# Saturation nucleation density of two-dimensional domains

Monolayer MoS₂ grows on a sapphire terrace from a metal-organic molybdenum source, with sulfur in excess. Molybdenum then sets the pace, and an "adatom" below is a mobile surface unit that carries one Mo and becomes one MoS₂ formula unit in a domain. The number of domains per area rises, peaks and falls as domains merge. Its saturated value obeys

$$
N_s \;\propto\; \left(\frac{F}{D}\right)^{i/(i+2)} \exp\!\left(\frac{E_i}{(i+2)\,kT}\right).
$$

Two derivations follow. The first balances nucleation against merging in a mean-field rate equation. The second solves the diffusion field around one domain and counts the nuclei that form in it.

## Conventions

| Symbol | Meaning |
|---|---|
| $F$ | adatoms delivered per area and time |
| $D$ | adatom diffusivity (area per time) |
| $N_0$ | formula units per area of a full monolayer, also taken as the density of adsorption sites |
| $n_1,\ n_j$ | adatoms, and clusters of $j$ units, per bare area |
| $N$ | stable domains per total area |
| $Z$ | fraction of the surface covered by domains |
| $i$ | critical size: a cluster of $i$ units decays more often than it grows, one of $i+1$ units grows more often than it decays |
| $E_j$ | binding energy of a cluster of $j$ units, positive, measured from $j$ separate adatoms, so $E_1=0$ |
| $\sigma_j,\ \sigma$ | dimensionless capture numbers of a $j$-cluster and of a domain |

A cluster population $n_j$ captures adatoms at the rate $\sigma_j D n_1 n_j$ per bare area.

Condensation is complete: no adatom desorbs. A unit that lands on top of a domain moves to its edge and is built in there. The stock of free adatoms and small clusters is neglected against the deposited amount. All material then sits in domains one layer thick, and

$$
Z=\frac{Ft}{N_0},\qquad \frac{dZ}{dt}=\frac{F}{N_0}.
$$

## Derivation 1: rate equation with merging

### Critical clusters from equilibrium statistics

Treat the adatoms and the clusters up to size $i$ as a dilute lattice gas in mutual equilibrium. Let one adatom on a given site have the statistical weight $z\ll1$. Then $n_1=N_0z$. A cluster of $i$ units in a given position and orientation has the weight $z^i e^{E_i/kT}$, if binding leaves the internal partition function of each unit unchanged. With $C_i$ distinct placements per site,

$$
n_i=N_0\,C_i\left(\frac{n_1}{N_0}\right)^{i}e^{E_i/kT}.
$$

A domain is born when a critical cluster captures one more adatom. The birth rate per bare area is $\sigma_i D n_1 n_i$.

### Adatom density

Adatoms arrive on the bare fraction $1-Z$ and are captured by domains. Per total area, the quasi-steady balance is

$$
F(1-Z)=\sigma D n_1 N
\quad\Rightarrow\quad
n_1=\frac{F(1-Z)}{\sigma D N}.
$$

More domains mean fewer adatoms, and the birth rate falls as $n_1^{\,i+1}$.

### Loss by merging

Let the domains be disks of equal radius $r$ with uncorrelated centres. The number of pairs per area whose centres lie closer than $2r$ is $\tfrac12N^2\,\pi(2r)^2$. When the disks grow, new contacts appear at the rate

$$
\frac{N^2}{2}\,\frac{d(4\pi r^2)}{dt}=2N^2\,\frac{d(\pi r^2)}{dt}=2N\,\frac{dZ}{dt}.
$$

The last step uses $N\,d(\pi r^2)=dZ$ for growth at fixed $N$. Each contact turns two domains into one and so removes one domain.

### The equation for the density

Births occur on the bare fraction. Hence

$$
\frac{dN}{dt}=(1-Z)\,\sigma_iDn_1n_i-2N\frac{dZ}{dt}.
$$

Insert $n_i$ and $n_1$, and use $Z$ as the clock by multiplying with $dt/dZ=N_0/F$:

$$
\frac{dN}{dZ}=A\,\frac{(1-Z)^{i+2}}{N^{i+1}}-2N,
\qquad
A=\frac{\sigma_iC_i}{\sigma^{i+1}}\,N_0^{\,2-i}\left(\frac FD\right)^{i}e^{E_i/kT}.
$$

Multiply by $(i+2)N^{i+1}/A$ and define $y=N^{i+2}/A$. The equation becomes linear:

$$
\frac{dy}{dZ}=(i+2)\left[(1-Z)^{i+2}-2y\right],\qquad y(0)=0.
$$

With constant capture numbers, neither $F$, $D$, $T$ nor $E_i$ is left in it. Its solution is

$$
y(Z)=(i+2)\int_0^Z(1-s)^{i+2}\,e^{-2(i+2)(Z-s)}\,ds .
$$

### The peak

At $Z=0$ the slope of $y$ is $i+2>0$. At $Z=1$ it is $-2(i+2)\,y(1)<0$, because the integral is positive. A stationary point therefore lies between. At any such point

$$
\frac{d^2y}{dZ^2}=-(i+2)^2(1-Z)^{i+1}<0,
$$

so each stationary point is a maximum, and there can be just one. Call its coverage $Z_s$. It depends on $i$ alone. Setting the slope to zero gives $y=\tfrac12(1-Z_s)^{i+2}$, and therefore

$$
\boxed{\,N_s=(1-Z_s)\left(\frac{\sigma_iC_i}{2\sigma^{i+1}}\right)^{\frac1{i+2}}
N_0^{\frac{2-i}{i+2}}\left(\frac FD\right)^{\frac i{i+2}}
e^{E_i/((i+2)kT)}\,}
$$

This is the stated law with its prefactor.

For $i=2$ the integral can be written with the polynomial

$$
P(w)=\frac{w^4}{2}+\frac{w^3}{4}+\frac{3w^2}{32}+\frac{3w}{128}+\frac{3}{1024},
\qquad
y(Z)=P(1-Z)-P(1)\,e^{-8Z}.
$$

The condition $(1-Z_s)^4=2y(Z_s)$ then gives $Z_s=$ 0.164.

The condition for the peak, that births and mergers balance, is shown by plotting the two terms in the bracket of the equation for $y$ against coverage, for $i=2$ and constant capture numbers. The birth term falls from the start, while the merging term rises from zero and meets it at $Z_s=$ 0.164. The merging term is proportional to $y$, so it has its own maximum at this crossing and falls beyond it, where mergers outweigh births.

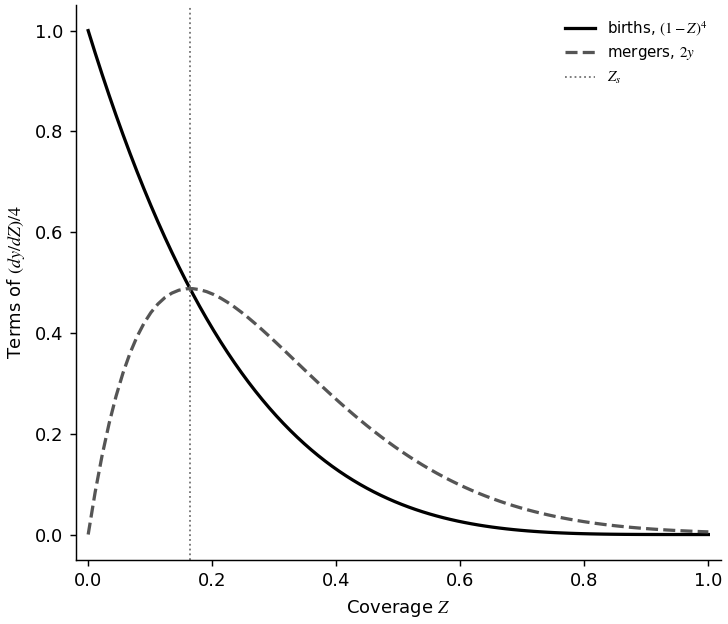

## Derivation 2: diffusion field and nucleus count in one cell

This route starts again from the conventions. It uses no merging term, no domain capture number and no equilibrium statistics.

### Critical clusters from attachment and detachment

A free adatom hops at a frequency proportional to $DN_0$. A unit that leaves a cluster of $j+1$ units must supply the energy $E_{j+1}-E_j$ in addition to the hopping barrier. The detachment frequency is thus

$$
\gamma_{j+1}=b_{j+1}\,DN_0\,e^{-(E_{j+1}-E_j)/kT},
$$

where the pure number $b_{j+1}$ counts the units that can leave and their exits. Below the critical size, let attachment and detachment balance at each step. With the local adatom density $n$,

$$
\sigma_jD\,n\,n_j=\gamma_{j+1}n_{j+1}
\quad\Rightarrow\quad
\frac{n_{j+1}}{n_j}=\frac{\sigma_j}{b_{j+1}}\,\frac{n}{N_0}\,e^{(E_{j+1}-E_j)/kT}.
$$

Multiply the ratios from $j=1$ to $j=i-1$. The energies telescope to $E_i-E_1=E_i$:

$$
n_i=N_0K_i\left(\frac n{N_0}\right)^ie^{E_i/kT},
\qquad K_i=\prod_{j=1}^{i-1}\frac{\sigma_j}{b_{j+1}},\qquad K_1=1 .
$$

### The adatom field

Give each domain a circular cell of radius $R$ with $\pi R^2N=1$. The domain is a disk of radius $a$ at its centre. By symmetry no adatoms cross the cell boundary, and the domain edge absorbs each adatom that reaches it. The quasi-steady problem is

$$
\frac Dr\frac{d}{dr}\!\left(r\frac{dn}{dr}\right)+F=0,\qquad n(a)=0,\qquad n'(R)=0 .
$$

One integration with the outer condition gives $r\,n'=F(R^2-r^2)/(2D)$. A second one gives

$$
n(r)=\frac{F}{2D}\left[R^2\ln\frac ra-\frac{r^2-a^2}{2}\right].
$$

With $u=r^2/R^2$ and $Z=a^2/R^2$ this reads

$$
n=\frac{FR^2}{4D}\left[\ln\frac uZ-u+Z\right],\qquad Z\le u\le1 .
$$

### Extra nuclei during the life of a cell

New domains appear at the rate $\sigma_iD\,n\,n_i$ per bare area. The area element is $\pi R^2du$, and the time element is $dt=(N_0/F)\,dZ$. While the central domain grows from nothing to the full cell, the expected number of extra nuclei is

$$
M=\pi R^2\,\sigma_iK_iD\,N_0^{1-i}e^{E_i/kT}\left(\frac{FR^2}{4D}\right)^{i+1}\frac{N_0}{F}\,B_i ,
$$

$$
B_i=\int_0^1dZ\int_Z^1du\left[\ln\frac uZ-u+Z\right]^{i+1}.
$$

The substitution $Z=uv$ makes the limits constant:

$$
B_i=\int_0^1u\,du\int_0^1dv\,\bigl[-\ln v-u(1-v)\bigr]^{i+1}.
$$

Since $-\ln v\ge1-v\ge u(1-v)$, the bracket lies between $0$ and $-\ln v$. Hence $0<B_i\le(i+1)!/2$, and $B_i$ is a finite number fixed by $i$.

### The saturation criterion

Replace $R^2$ by $1/(\pi N)$:

$$
M=\frac{\sigma_iK_iB_i}{(4\pi)^{i+1}}\,\frac{N_0^{\,2-i}}{N^{\,i+2}}\left(\frac FD\right)^{i}e^{E_i/kT}.
$$

$M$ falls as $N$ rises. In a sparse pattern each cell gains more than one extra domain on average, which makes the pattern denser. In a dense pattern it gains less than one. The saturated density is defined here by $M=1$:

$$
\boxed{\,N_s=\left(\frac{\sigma_iK_iB_i}{(4\pi)^{i+1}}\right)^{\frac1{i+2}}
N_0^{\frac{2-i}{i+2}}\left(\frac FD\right)^{\frac i{i+2}}
e^{E_i/((i+2)kT)}\,}
$$

A threshold $M=m$ would multiply $N_s$ by $m^{-1/(i+2)}$. For a fixed $m$ it leaves the dependence on $F$, $D$ and $E_i$ as it is.

For $i=2$, expand the cube and use $\int_0^1v^k(-\ln v)^m\,dv=m!/(k+1)^{m+1}$. The inner integral is

$$
6-\frac{21}{4}u+\frac{11}{6}u^2-\frac14u^3 .
$$

Multiplication by $u$ and integration give $B_2=3-\frac74+\frac{11}{24}-\frac1{20}$, which is 1.658.

## A worked model with $i=2$

The growth temperature is 1200 K, and the flux completes one monolayer in 600 s. The in-plane lattice constant of 2H MoS₂ is 3.16 Å at 300 K (compiled value, arXiv:1605.07067). The model keeps this value at the growth temperature and for a single layer. With one formula unit per hexagonal cell,

$$
N_0=\frac{2}{\sqrt3\,a_0^2},
$$

where $a_0$ is the lattice constant. This gives 1.16 × 10¹⁵ cm⁻² and a flux of 1.93 × 10¹² cm⁻² s⁻¹.

The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| diffusivity $D$ | 10⁻⁶ cm² s⁻¹ |
| dimer binding energy $E_2$ | 1.1 eV |
| domain capture number $\sigma$ | 10 |
| small-cluster capture numbers $\sigma_1=\sigma_2=\sigma_3$ | 5 |

The adsorption sites are assumed to form a triangular lattice. Each site has six neighbours and each pair is shared by two sites, so $C_2=3$. In equilibrium both population laws hold, which requires $K_2=C_2$.

| Route | $N_s$ (cm⁻²) | Spacing $N_s^{-1/2}$ (nm) |
|---|---|---|
| 1, rate equation | 4.88 × 10⁹ | 143 |
| 2, cell and nucleus count | 6.64 × 10⁹ | 123 |

The densities differ by the factor 1.36. It comes from the prefactors, since the dependence on $F$, $D$ and $E_2$ is the same. These densities belong to the model with its assumed parameters.

**Check of the critical size.** At the peak of route 1 the adatom density is 2.86 × 10⁻⁸ of $N_0$. Equality of the population laws at each size gives $b_{j+1}=\sigma_jC_j/C_{j+1}$. The decay-to-growth ratio of a dimer is therefore

$$
\frac{\gamma_2}{\sigma_2Dn_1}=\frac{N_0}{C_2\,n_1}\,e^{-E_2/kT},
$$

which is 280. Assume that a triangular trimer has three bonds of energy $E_2$, so $E_3=3E_2$. The lattice has two triangles per site, so $C_3=2$. The ratio for the trimer is

$$
\frac{\gamma_3}{\sigma_3Dn_1}=\frac{C_2N_0}{C_3\,n_1}\,e^{-2E_2/kT},
$$

which is 0.0303. The first ratio exceeds 1 and the second is below 1, so $i=2$ is consistent at this point.

**Check of the quasi-steady state.** The adatom stock per total area is $(1-Z)n_1$, and domains capture it at the rate $\sigma Dn_1N$. At the peak of route 1 the lifetime of an adatom before capture, $(1-Z_s)/(\sigma DN_s)$, is therefore 1.71 × 10⁻⁵ s, against 600 s for a monolayer.

## Reading the exponents

- At fixed temperature and $i$, doubling the flux multiplies $N_s$ by $2^{i/(i+2)}$. For $i=2$ the factor is $\sqrt2$.
- Let $D=D_0e^{-E_d/kT}$ with constant $D_0$ and hopping barrier $E_d$. At fixed flux and $i$,

$$
N_s\propto\exp\!\left(\frac{E_i+iE_d}{(i+2)kT}\right).
$$

- The slope of $\ln N_s$ against $1/kT$ is thus $(E_i+iE_d)/(i+2)$. It contains the diffusion barrier as well as the cluster energy.

## What each route assumes

**Both routes**

- Condensation is complete, and the flux is uniform and constant.
- The terrace has equivalent sites, without steps or defects that trap adatoms.
- Domains are one layer thick, and material landing on them reaches their edges.
- Adatoms follow the growing domains quasi-steadily from the start of deposition.
- One critical size holds throughout, and the capture numbers are constants.
- Clusters up to size $i$ are dilute and do not move.

**Route 1**

- One mean adatom density represents the whole bare surface.
- Adatoms and clusters up to size $i$ are in equilibrium.
- Domains are equal disks with uncorrelated centres. After a merger they are again described in this way, with the covered area conserved.
- Saturation means the maximum of $N$, where births and mergers balance.

**Route 2**

- Each domain sits at the centre of an equal circular cell and absorbs each adatom that reaches its edge.
- Attachment and detachment balance at each step below the critical size, at the local adatom density.
- Extra nuclei are counted in the field of the central domain, without their own effect on that field.
- Saturation means one expected extra nucleus per cell between the birth of the domain and the closure of the layer.